**How thick may the fin be? Six changes to a junctionless double gate**

Dear colleague,

Your silicon fin is uniformly doped with 10¹⁸ donors per cm³, sits at 400 K, and has a gate on each of its two faces. Let it be 50 nm thick. The gates turn it off by driving electrons out from both sides until no neutral core is left. There is a largest thickness, t_max, for which they can do this.

Now change one thing at a time:

(a) the doping is raised fourfold;
(b) the fin is cooled to 300 K;
(c) one of the two gates is removed;
(d) the gate oxide is made twice as thick;
(e) "off" is redefined to mean that the electron density is at most N/10⁴ everywhere in the cross-section.

Which way does the thickness limit move, by how much, and does your fin still turn off? A sixth question, (f), asks how to repair the damage done by (c). Try the signs before reading on. At least one of them is easy to get wrong.

**The result to reason from**

Let x run across the fin, from −t/2 to t/2, and let everything depend on x alone. Source and drain are at the same potential, the donors are fully ionised, and both carriers follow Boltzmann statistics. I measure the band bending ψ in volts, upward for electron energy, from neutral n-type silicon. Then

n = N exp(−qψ/kT),  p = (n_i²/N) exp(qψ/kT).

The second relation uses n_i ≪ N, so that the neutral electron density is N.

In the depletion approximation the charge density is qN in the depleted layers and zero in the neutral core. Poisson's equation in a depleted layer is ψ″ = qN/ε_s. At the edge of the core both ψ and its slope vanish. Two integrations over a layer of width W give the surface bending

ψ_s = qNW²/(2ε_s), so W = √(2ε_s ψ_s/(qN)).

The bending has a ceiling. When the surface hole density reaches N, the surface is inverted. I take the bending to stop there, with any further gate charge balanced by holes. Setting p = N gives

ψ_s = 2φ_F, with φ_F = (kT/q) L and L = ln(N/n_i).

Each gate can therefore deplete at most W = 2√(ε_s φ_F/(qN)). Two gates deplete twice that:

t_max = 4√(ε_s φ_F/(qN)).

A thicker fin keeps a neutral core at least t − t_max wide, whatever the gate voltage.

**The starting value**

For n_i I use the model

n_i = G exp(−E_g/(2kT)),  G = G₀ (T/T₀)^(3/2),

where G is the geometric mean of the two effective densities of states and T₀ = 300 K. I assume G₀ = 2 × 10¹⁹ cm⁻³. The gap is E_g = 1.12 eV (compiled value at 300 K, Wing 2021) and the relative permittivity is 11.7 (compiled value at 300 K, Ioffe Institute). The model holds both fixed as the temperature changes.

At 400 K this gives n_i = 2.71 × 10¹² cm⁻³, L = 12.8 and φ_F = 0.442 V. The limit is

t_max = 67.6 nm.

This is the model's value, since it rests on the assumed G₀. Your 50 nm fin lies below it and can be fully depleted.

**(a) Four times the doping**

Reasoning. More donors mean more charge to uncover per nanometre, so the limit should shrink. If φ_F stayed put, t_max would scale as 1/√N and fall to one half. But φ_F grows with the logarithm of N, which raises the ceiling on the bending. The new limit must therefore lie somewhat above one half of the old one. For a small change the two effects combine to

d ln t_max / d ln N = −½ (1 − 1/L).

The sign is negative whenever L > 1. Here the slope is −0.461.

Calculation. For the fourfold step,

t_new/t_max = ½ √(1 + ln 4/L) = 0.526.

The limit falls to 35.6 nm. Your fin no longer turns off: a neutral core at least 14.4 nm wide remains.

**(b) Cooling to 300 K**

Reasoning. The factor kT/q in φ_F suggests that cooling lowers the ceiling and with it the limit. That forgets n_i, which also falls on cooling and makes L larger. To see which effect wins, insert the model for n_i:

qφ_F = E_g/2 − kT ln(G/N).

The half-gap does not move. The subtracted term is positive because N < G, and both of its factors shrink on cooling. So φ_F rises, and t_max rises with it. The derivative says the same:

dφ_F/dT = (k/q) [ln(N/G) − 3/2],

which is negative for N < G. Because t_max goes as √φ_F, its relative rise is less than half that of φ_F.

Calculation. The subtracted term drops from 0.118 eV to 0.0774 eV. Hence φ_F rises from 0.442 V to 0.483 V, and

t_new/t_max = √(φ_F,new/φ_F) = 1.05.

The limit grows by 4.50 percent, to 70.7 nm. Had n_i been frozen at its 400 K value, the same formula would have given 58.6 nm, a change of the wrong sign. Your fin still turns off.

**(c) One gate removed**

Reasoning. Let the normal field vanish at the face that has lost its gate. The remaining gate faces the same donors and the same ceiling 2φ_F, so it depletes the same width W as before. Nothing comes to meet it from the other side. The limit is W instead of 2W: exactly one half within these premises, with no logarithm to soften it.

Calculation.

t_new = 2√(ε_s φ_F/(qN)) = 33.8 nm.

Your fin fails, with a neutral layer of at least 16.2 nm left at the ungated face.

**(d) Twice the oxide thickness**

Reasoning. A thicker oxide weakens the gate's grip, so one might expect a smaller t_max. Yet no oxide property appears in the result. The limit is set by the bending at which holes appear, and that is a matter between the silicon surface and its doping. The oxide decides how much gate voltage is needed to reach that bending. So t_max does not change, while the required voltage rises.

Calculation. Take your fin with both surfaces just at 2φ_F. It is fully depleted, and each gate balances half of its donor charge, qNt/2 per area. For an oxide free of charge, the gates must lie below flat band by

U = 2φ_F + qN t t_ox/(2ε_ox).

With an assumed relative oxide permittivity of 3.9 and t_ox = 2 nm, U = 1.12 V. Doubling t_ox doubles the second term and gives U = 1.35 V. The response of t_max is zero; that of the gate voltage is 0.232 V.

**(e) A stricter meaning of "off"**

Reasoning. At t = t_max the core has shrunk to nothing, but the bending at the mid-plane is still zero. The Boltzmann relation then assigns the mid-plane the density N. To demand a lower density there is to demand some bending at the mid-plane too. That share must come out of the same ceiling 2φ_F, and less is left for the drop between surface and centre. The permitted thickness shrinks.

Calculation. In a fully depleted fin, with the mobile charge left out of Poisson's equation as before,

ψ(x) = ψ_c + qNx²/(2ε_s).

The bending is smallest at the centre, so the electron density is largest there. The condition n ≤ N/10⁴ requires ψ_c ≥ (kT/q) 4 ln 10, which is 0.317 V out of a ceiling of 0.884 V. Setting ψ(t/2) = 2φ_F gives

t_new = t_max √(1 − 2 ln 10/L) = 54.1 nm,

a reduction of 20.0 percent. Your fin passes this test as well. With its surfaces at the ceiling, its centre is bent by 0.400 V and holds a fraction 9.0 × 10⁻⁶ of the density N.

**(f) Repairing the one-gate fin**

Suppose the second gate cannot be restored. To which doping must you go so that one gate just depletes 50 nm at 400 K?

Reasoning. The limit must grow from 33.8 nm to 50 nm, so the doping must fall. With φ_F fixed, the factor would be the inverse square of the thickness ratio, 0.457. But lowering N also lowers φ_F, which takes back part of the gain. The doping must therefore go below that first estimate.

Calculation. Write the new doping as yN. Equating the one-gate limit to t gives

y = (t_1/t)² (1 + ln y/L),

where t_1 is the one-gate limit from (c). The right side is concave in y, so the equation has at most two roots. At the smaller root the doping yN lies within one percent of n_i, which violates the premise n_i ≪ N. The larger root is y = 0.427, that is, a doping of 4.27 × 10¹⁷ cm⁻³. The logarithm has moved the answer in the predicted direction.

Up to which doping can your fin still be turned off, with two gates and with one? The plot shows both thickness limits against N at 400 K, with the fin's thickness of 50 nm as a horizontal line. The two-gate limit falls to this line at 1.92 × 10¹⁸ cm⁻³, the one-gate limit already at 4.27 × 10¹⁷ cm⁻³, so the starting doping lies between the two crossings.

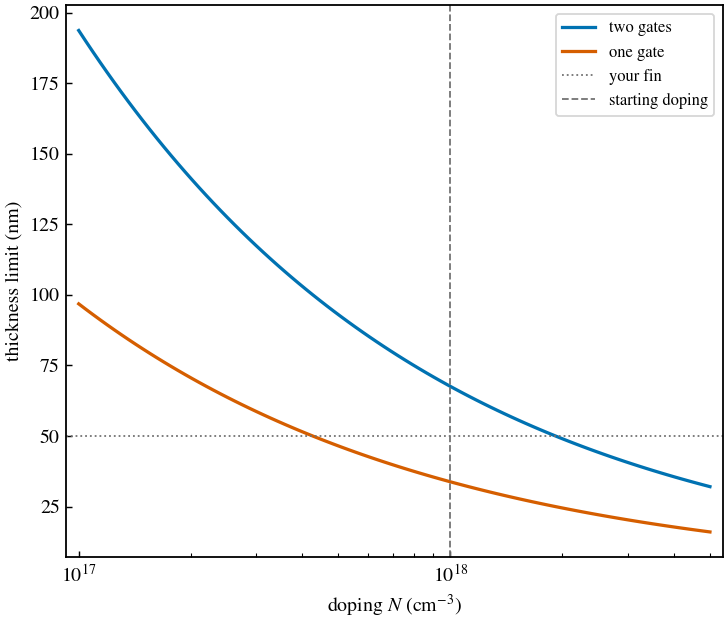

**The answers side by side**

| Change | Thickness limit (nm) | Your 50 nm fin |
|---|---|---|
| none | 67.6 | turns off |
| (a) doping × 4 | 35.6 | keeps a core |
| (b) 300 K | 70.7 | turns off |
| (c) one gate | 33.8 | keeps a neutral layer |
| (d) oxide × 2 | 67.6 | turns off, at higher gate voltage |
| (e) n ≤ N/10⁴ | 54.1 | turns off |

Every sign follows from two questions. Does the change alter the charge that must be uncovered, or the number of sides from which it is uncovered? Does it alter the bending available for the task? Doping acts on both the charge and the bending, in opposite directions, and the charge wins when L > 1. Temperature and the stricter criterion act on the bending, the missing gate on the number of sides, and the oxide on none of these.